# Grain-size window of the polar phase: comments in the margin

**The statement under comment.** A grain can take one of three phases: monoclinic (m), polar orthorhombic (o) or tetragonal (t). Phase $i$ has the bulk free energy $g_i$ per volume and the surface free energy $s_i$ per area, with

$$g_m<g_o<g_t,\qquad s_m>s_o>s_t .$$

A spherical grain of diameter $d$ favours the o phase for

$$d_1<d<d_2,\qquad d_1=\frac{6(s_o-s_t)}{g_t-g_o},\qquad d_2=\frac{6(s_m-s_o)}{g_o-g_m}.$$

If $d_1\ge d_2$, no o window exists.

**Premises.** The free energy of a grain is a bulk term plus a surface term. The $g_i$ and $s_i$ do not depend on $d$. Volume and shape are the same in all three phases, except in comment 5, which lifts the condition on volume. "Favours" means that the phase has the lowest total free energy at the given temperature.

## Comment 1, at "6": where the factor comes from

**Problem.** Find the free energy per volume of a spherical grain in phase $i$. Then find what replaces $s_i$ when grains touch and each boundary belongs to two of them.

**Solution.** The sphere has volume $V=\pi d^3/6$ and area $A=\pi d^2$, so $A/V=6/d$. With the total free energy $F_i=Vg_i+As_i$,

$$G_i(d)=\frac{F_i}{V}=g_i+\frac{6s_i}{d}.$$

The 6 belongs to the diameter. Written with the radius $r=d/2$, the same term is $3s_i/r$.

For touching grains, take cubes of edge $d$ that fill space, all in the same phase $i$, with free energy $\gamma_i$ per area of boundary. A cube has $A/V=6d^2/d^3=6/d$, the ratio of the sphere. Each face is shared by two cubes, so half of its energy is charged to each:

$$G_i=g_i+\frac{6}{d}\,\frac{\gamma_i}{2}.$$

Hence $s_i=\gamma_i/2$. If boundary energies $\gamma_i$ are put in place of $s_i$ without this half, both limits come out twice too large. In what follows, $s_i$ is the energy per area charged to one grain.

## Comment 2, at "$d_1<d<d_2$": which rival sets which limit

**Problem.** Derive both limits, and show why the tetragonal phase sets the lower one and the monoclinic phase the upper one.

**Solution.** The o phase must lie below each rival separately. Form the two leads of the o phase:

$$G_t-G_o=(g_t-g_o)-\frac{6(s_o-s_t)}{d},$$

$$G_m-G_o=\frac{6(s_m-s_o)}{d}-(g_o-g_m).$$

All four differences in brackets are positive by the two orderings. The first lead therefore rises with $d$, and the second falls.

The first lead is positive when $(g_t-g_o)\,d>6(s_o-s_t)$. Division by the positive $g_t-g_o$ keeps the direction of the inequality and gives $d>d_1$.

The second lead is positive when $6(s_m-s_o)>(g_o-g_m)\,d$. Division by the positive $g_o-g_m$ gives $d<d_2$.

In words: against t, the o phase has the lower bulk energy and the higher surface energy, so it needs a grain large enough for the bulk to decide. Against m, the roles are reversed, and it needs a grain small enough for the surface to decide.

## Comment 3, at "no o window exists": the orderings do not suffice

**Problem.** Turn $d_1<d_2$ into a condition on $s_o$, and show that the two orderings alone do not guarantee a window.

**Solution.** Multiply $d_1<d_2$ by the positive product $(g_t-g_o)(g_o-g_m)/6$:

$$(s_o-s_t)(g_o-g_m)<(s_m-s_o)(g_t-g_o).$$

Collect the terms in $s_o$. Their coefficient is $(g_o-g_m)+(g_t-g_o)=g_t-g_m$, so

$$s_o<\bar s,\qquad \bar s=\frac{(g_t-g_o)\,s_m+(g_o-g_m)\,s_t}{g_t-g_m}.$$

The threshold $\bar s$ is a weighted mean of $s_m$ and $s_t$ with positive weights, so it lies strictly between them. Any $s_o$ with $\bar s\le s_o<s_m$ satisfies the ordering of the surface energies and still gives no window.

There is a geometric reading. Plot each phase as a point with abscissa $s_i$ and ordinate $g_i$. The straight line through the t and m points reaches the height $g_o$ at the abscissa $\bar s$. A window exists when the o point lies to the left of this line.

In the case $s_o=\bar s$ the limits coincide. At that one diameter all three phases have equal free energy, and at no diameter is o strictly the lowest.

## Comment 4, at the pair left out: the direct t–m crossing

**Problem.** The statement compares o with t and o with m. Locate the diameter $d_*$ at which t and m have equal free energy, relate it to $d_1$ and $d_2$, and find the largest lead that the o phase can have over its nearest rival.

**Solution.** Setting $G_t=G_m$ gives

$$d_*=\frac{6(s_m-s_t)}{g_t-g_m}.$$

Write $a=g_o-g_m$, $b=g_t-g_o$, $p=s_m-s_o$ and $q=s_o-s_t$, all positive. Then $d_1=6q/b$, $d_2=6p/a$, and

$$d_*=\frac{6(p+q)}{a+b}=\frac{b\,d_1+a\,d_2}{a+b}.$$

So $d_*$ is a weighted mean of the two limits and lies between them whenever they differ. This gives two cases.

- If $d_1<d_2$, the crossing lies inside the window, where o is below both rivals. With growing $d$ the favoured phase runs t, o, m.
- If $d_1>d_2$, the crossing is the boundary between the favoured phases. With growing $d$ the favoured phase runs t, m.

The lead over the nearest rival is the smaller of $G_t-G_o$ and $G_m-G_o$. By comment 2 the first rises with $d$ and the second falls, so the smaller of the two is greatest where they are equal. That is the point $G_t=G_m$, at $d=d_*$. Inserting $6/d_*=(a+b)/(p+q)$ gives

$$\Delta_*=b-q\,\frac{a+b}{p+q}=\frac{pb-qa}{p+q}.$$

The numerator is positive under the condition of comment 3. If it is negative, even the best diameter leaves o above both rivals, which proves the absence of a window a second time.

## Comment 5, at "per volume": phases with different densities

**Problem.** A grain that changes phase keeps its number $N$ of formula units, while its volume may change. Let phase $i$ have volume $v_i$ and bulk free energy $\mu_i$ per formula unit, at zero external pressure. Show that the window keeps its form.

**Solution.** The quantity to compare is now the total free energy at fixed $N$. A sphere of volume $Nv_i$ has diameter $(6Nv_i/\pi)^{1/3}$, hence

$$F_i=N\mu_i+\pi\left(\frac{6Nv_i}{\pi}\right)^{2/3}s_i .$$

Let $d$ be the diameter that the grain has in the o phase, so that $Nv_o=\pi d^3/6$. Dividing by this common volume, the same for all three phases, gives

$$\frac{F_i}{Nv_o}=\hat g_i+\frac{6\hat s_i}{d},\qquad \hat g_i=\frac{\mu_i}{v_o},\qquad \hat s_i=s_i\left(\frac{v_i}{v_o}\right)^{2/3}.$$

This is the expression of comment 1 with rescaled energies. The window follows with $\hat g_i$ and $\hat s_i$ in place of $g_i$ and $s_i$, provided that the rescaled quantities obey the two orderings. A phase that is less dense than o has $v_i>v_o$, and its effective surface energy is raised, because the same matter then has a larger surface.

## Comment 6, at "spherical": columnar grains in a film

**Problem.** A memory film of thickness $h$ consists of cylindrical grains of diameter $D$ that run from the bottom to the top face. All faces of a grain in phase $i$ carry the same $s_i$. Find the window in $D$.

**Solution.** The cylinder has $V=\pi D^2h/4$ and $A=\pi Dh+\pi D^2/2$, so

$$\frac{A}{V}=\frac4D+\frac2h .$$

The derivation in comment 2 used the shape through $A/V=6/d$ and in no other way. The cylinder therefore behaves as a sphere of the equivalent diameter

$$d_{\rm eq}=\frac{6V}{A}=\frac{3Dh}{2h+D}.$$

This grows with $D$ and tends to $3h$ from below as $D\to\infty$. The condition $d_1<d_{\rm eq}<d_2$ becomes, for $3h>d_2>d_1$,

$$\frac{2hd_1}{3h-d_1}<D<\frac{2hd_2}{3h-d_2}.$$

For $d_1<3h\le d_2$ the equivalent diameter stays below $d_2$ at every $D$. The upper limit then disappears, and the o phase is favoured for every $D$ above the lower limit. For $3h\le d_1$ the equivalent diameter stays below $d_1$, and no column favours o.

## Comment 7, at "favours": how sharp the limits are at finite temperature

**Problem.** Let a grain of fixed diameter reach equilibrium between its phases, with probabilities $P_i\propto e^{-F_i/k_BT}$. Find the distance from each limit at which the odds of o against the rival at that limit reach $e:1$, to first order in this distance.

**Solution.** The temperature enters through the values of $g_i$ and $s_i$, and once more through the Boltzmann factor. For the tetragonal rival,

$$\ln\frac{P_o}{P_t}=\frac{F_t-F_o}{k_BT}=\frac{\pi(g_t-g_o)}{6k_BT}\,d^2(d-d_1).$$

At $d=d_1$ the odds are even. Near it, $d^2$ may be replaced by $d_1^2$ to first order, and the logarithm equals 1 at the distance

$$w_1=\frac{6k_BT}{\pi(g_t-g_o)\,d_1^2}$$

above $d_1$. For the monoclinic rival,

$$\ln\frac{P_o}{P_m}=\frac{\pi(g_o-g_m)}{6k_BT}\,d^2(d_2-d),$$

and the same step gives the distance

$$w_2=\frac{6k_BT}{\pi(g_o-g_m)\,d_2^2}$$

below $d_2$. The square of the diameter appears because the whole grain changes phase as one unit.

## Comment 8, at the use of the result: ZrO₂ grains

**Problem.** Apply the window to a model of ZrO₂ grains at 300 K. The energy zero is $g_m=0$. The assumed bulk values at this temperature are $g_o=$ 150 J/cm³ and $g_t=$ 300 J/cm³. The assumed surface values are $s_m=$ 1.5 J/m², $s_o=$ 1.0 J/m² and $s_t=$ 0.8 J/m².

(a) Find the window and check it at three diameters.
(b) Find the largest lead of the o phase and the thermal width of the limits.
(c) Find the window for columns in a film of thickness 10 nm.
(d) Repeat (a) with the assumed value $s_o=$ 1.25 J/m².

**Solution.** Both orderings hold for the assumed values.

**(a)** The threshold of comment 3 is $\bar s=$ 1.15 J/m². The value of $s_o$ lies below it, so a window exists. Its limits are

- $d_1=$ 8 nm, set by the tetragonal phase;
- $d_2=$ 20 nm, set by the monoclinic phase.

The free energies $G_i=g_i+6s_i/d$, in J/cm³, confirm the sequence t, o, m:

| $d$ (nm) | $G_m$ | $G_o$ | $G_t$ | lowest |
|---|---|---|---|---|
| 5 | 1800 | 1350 | 1260 | t |
| 12 | 750 | 650 | 700 | o |
| 30 | 300 | 350 | 460 | m |

**(b)** The t–m crossing lies at $d_*=$ 14 nm, inside the window. There the o phase has its largest lead, $\Delta_*=$ 64.3 J/cm³.

The thermal distances of comment 7 are $w_1=$ 8.24 × 10⁻⁴ nm and $w_2=$ 1.32 × 10⁻⁴ nm. Their sum is a fraction 7.97 × 10⁻⁵ of the window width $d_2-d_1$. In this model, thermal choice between phases leaves the two limits sharp.

**(c)** Here $3h$ exceeds $d_2$, so both limits of comment 6 apply. Columns favour the o phase for $D$ between 7.27 nm and 40 nm. The upper limit disappears when the film is no thicker than $d_2/3=$ 6.67 nm. The lower limit remains as long as the thickness exceeds $d_1/3=$ 2.67 nm.

**(d)** The new $s_o$ still lies between $s_t$ and $s_m$, but above $\bar s$. The formulas now give $d_1=$ 18 nm and $d_2=$ 10 nm, in reversed order. Between these two diameters the o phase loses to both rivals. Below them it loses to t, and above them it loses to m.

The crossing $d_*$ does not contain $s_o$ and keeps its value. At $d_*$ the o phase lies 42.9 J/cm³ above the other two, and this is its closest approach to the lowest free energy. Grains of this second model pass from t to m at $d_*$ without an o window.

The limits $d_1$ and $d_2$ approach each other as $s_o$ rises, and they meet at $s_o=\bar s$ on the line $d=d_*$. They are plotted against $s_o$ for fixed $g_m=0$, $g_o=$ 150 J/cm³, $g_t=$ 300 J/cm³, $s_m=$ 1.5 J/m² and $s_t=$ 0.8 J/m². The o phase is favoured only between the two curves to the left of their meeting point, where the value of (a) lies; the value of (d) lies to the right, where the limits are reversed.

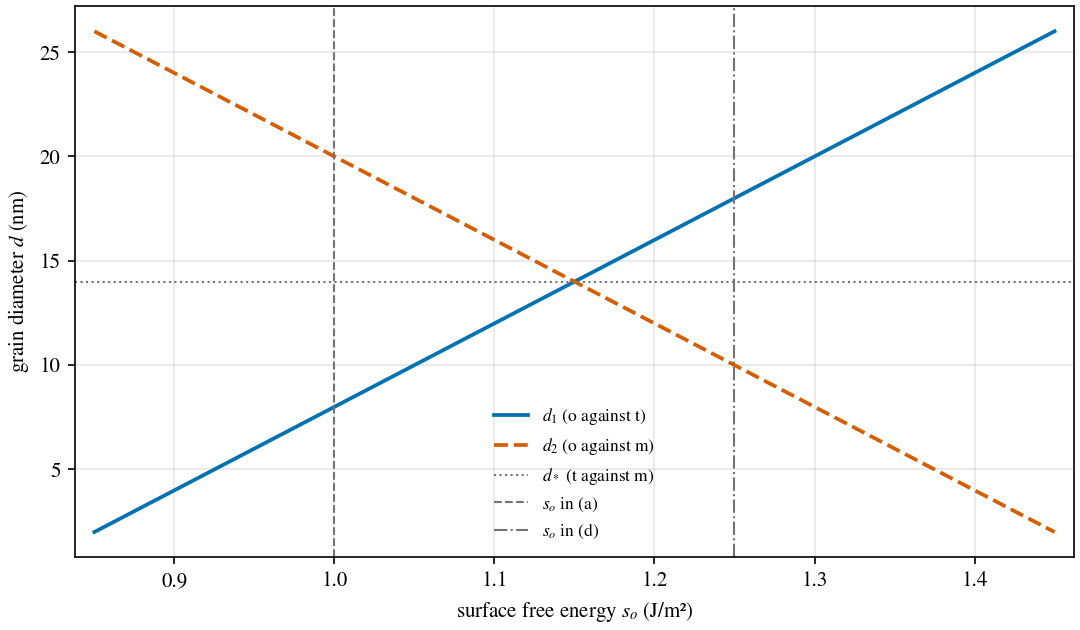

